# The Orbach process: limits and scaling

## Model and dimensions

Two states $a,b$ exchange population through a single level $c$ lying $\Delta<k\theta_D$ higher. The phonons form a thermal bath with temperature $T$, Debye temperature $\theta_D$, mass density $\rho$ and three branches of speed $v$. A strain $\epsilon$ couples $c$ to $i=a,b$ with matrix element $V_i\epsilon$; the model contains just these one-phonon transitions.

Write $\omega=\Delta/\hbar$, $x=\Delta/kT$, $n=1/(e^x-1)$, and $S=B_a+B_b$ for the summed spontaneous decay rates. The $a$–$b$ splitting $\delta$ obeys $\hbar S(n+1)\ll\delta\ll\Delta,kT$, so we drop coherences and set $\delta=0$ in the rates.

> **Predict:** do dimensions fix $B_i$?

No: $B_i/\omega$ can depend on two groups, $|V_i|/\Delta$ and $g=\hbar\omega^4/\rho v^5$. In a volume $\Omega$, the squared zero-point strain per mode is $\hbar\omega/(2\rho\Omega v^2)$ and the mode density is $3\Omega\omega^2/(2\pi^2v^3)$. The golden rule multiplies their product by $2\pi|V_i|^2/\hbar^2$:

$$B_i=\frac{3|V_i|^2\omega^3}{2\pi\hbar\rho v^5}=\frac{3}{2\pi}\,\omega\,\frac{|V_i|^2}{\Delta^2}\,g.$$

## Branching

The populations obey $\dot N_i=-J_i$ and $\dot N_c=J_a+J_b$, with $J_i=B_i[nN_i-(n+1)N_c]$.

> **Predict:** does the stronger or the weaker link set the rate?

Eliminating $c$ through $\dot N_c=0$ gives $J_a=-J_b=nB_aB_b(N_a-N_b)/S$. Thus $N_a-N_b$ decays at the rate

$$W=\frac{A}{e^x-1},\qquad A=\frac{2B_aB_b}{B_a+B_b}.$$

With $r=B_b/B_a$, $A=2B_b(1-r+\dots)$ for $r\ll1$ and $A=2B_a(1-1/r+\dots)$ for $r\gg1$. The weaker link controls, and the leading asymptotes cross at $r=1$.

## Temperature

> **Predict:** does the elimination survive when $c$ fills up?

The nonzero decay rates $\lambda$ of the three equations satisfy

$$\lambda^2-S(2n+1)\lambda+B_aB_b\,n(3n+2)=0.$$

Define $1/T_1$ as the smaller root, and put $\eta=(B_a-B_b)/S$. Then

$$\frac1{T_1}=WR,\qquad R=\frac{3n+2}{2n+1+Q},\qquad Q=\sqrt{(n+1)^2+\eta^2n(3n+2)}.$$

Since $n+1\le Q\le2n+1$, we have $3/4<R\le1$. Elimination therefore overestimates the rate by less than a factor $4/3$, and $R=1$ when $B_a=B_b$.

**Cold, $x\gg1$.** Here $Q=1+(1+\eta^2)n+\dots$, so $R=1-\eta^2n/2+\dots$. Inserting $n=e^{-x}+e^{-2x}+\dots$ gives an activated law:

$$\frac1{T_1}=Ae^{-x}\left[1+\left(1-\frac{\eta^2}{2}\right)e^{-x}+\dots\right].$$

**Hot, $x\ll1$.** With $q=\sqrt{1+3\eta^2}$, we have $Q=qn+(1+\eta^2)/q+\dots$ and $n=1/x-1/2+\dots$. The rate becomes linear in $T$:

$$\frac1{T_1}=\frac{3A}{2+q}\left[\frac{kT}{\Delta}-\frac{q+2}{6q}+O(x)\right].$$

We place the crossover at $n=1$, where stimulated and spontaneous emission are equal: $T_\times=\Delta/(k\ln2)$.

## Gap

> **Predict:** does lowering $c$ speed up relaxation?

At fixed $T$ and $V_i$, $W\propto x^3/(e^x-1)$. This behaves as $x^2(1-x/2+\dots)$ for small gaps and $x^3e^{-x}(1+e^{-x}+\dots)$ for large ones. The derivative vanishes where $x=3(1-e^{-x})$, so $W$ peaks at $x_*$ = 2.82, provided $x_*T<\theta_D$. Below this peak, lowering $c$ reduces $W$.

## Numbers for a model defect

Take a model paramagnetic defect in a semiconductor, with these assumed parameters:

- Levels: $\Delta/hc$ = 29 cm⁻¹ (here $c$ is the speed of light) and $\delta/h$ = 1 GHz.
- Couplings: $|V_a|$ = 2 meV and $|V_b|$ = 1 meV.
- Host: $\rho$ = 2500 kg/m³, $v$ = 5000 m/s and $\theta_D$ = 600 K.

Then $\Delta/k$ = 41.7 K, $B_a$ = 9.70 × 10⁶ s⁻¹, $B_b$ = 2.42 × 10⁶ s⁻¹ and $A$ = 3.88 × 10⁶ s⁻¹. The crossover lies at $T_\times$ = 60.2 K.

> **Predict:** in which rows does $R$ depart from 1 by more than a percent?

| $T$ (K) | $n$ | $1/T_1$ (s⁻¹) | $R$ |
|---|---|---|---|
| 2 | 8.70 × 10⁻¹⁰ | 0.00338 | 1.000 |
| 10 | 0.0157 | 6.06 × 10⁴ | 0.997 |
| 60 | 0.995 | 3.57 × 10⁶ | 0.925 |
| 200 | 4.31 | 1.49 × 10⁷ | 0.889 |

In each row the inequalities on $\delta$ hold by a factor above 20. The departure exceeds a percent in the last two rows, where $R$ falls toward its hot limit $3/(2+q)$ = 0.872.

The full rate $1/T_1=WR$ is compared with the leading terms of the cold and hot laws as $T$ varies, with $\Delta/k$ = 41.7 K and the model defect's $B_a$ and $B_b$ held fixed. The activated law $Ae^{-x}$ lies below the full rate and merges with it on cooling, while the linear law lies above it and is approached on heating. Near $T_\times$ = 60.2 K, where one regime gives way to the other, neither limit is accurate.

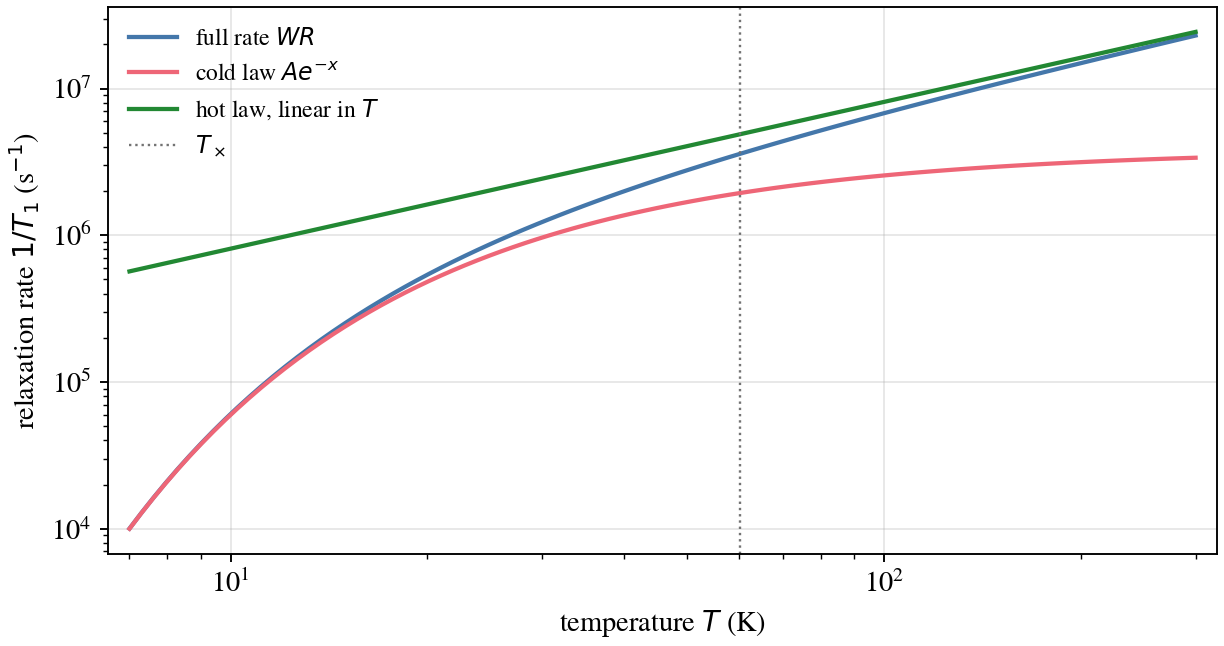

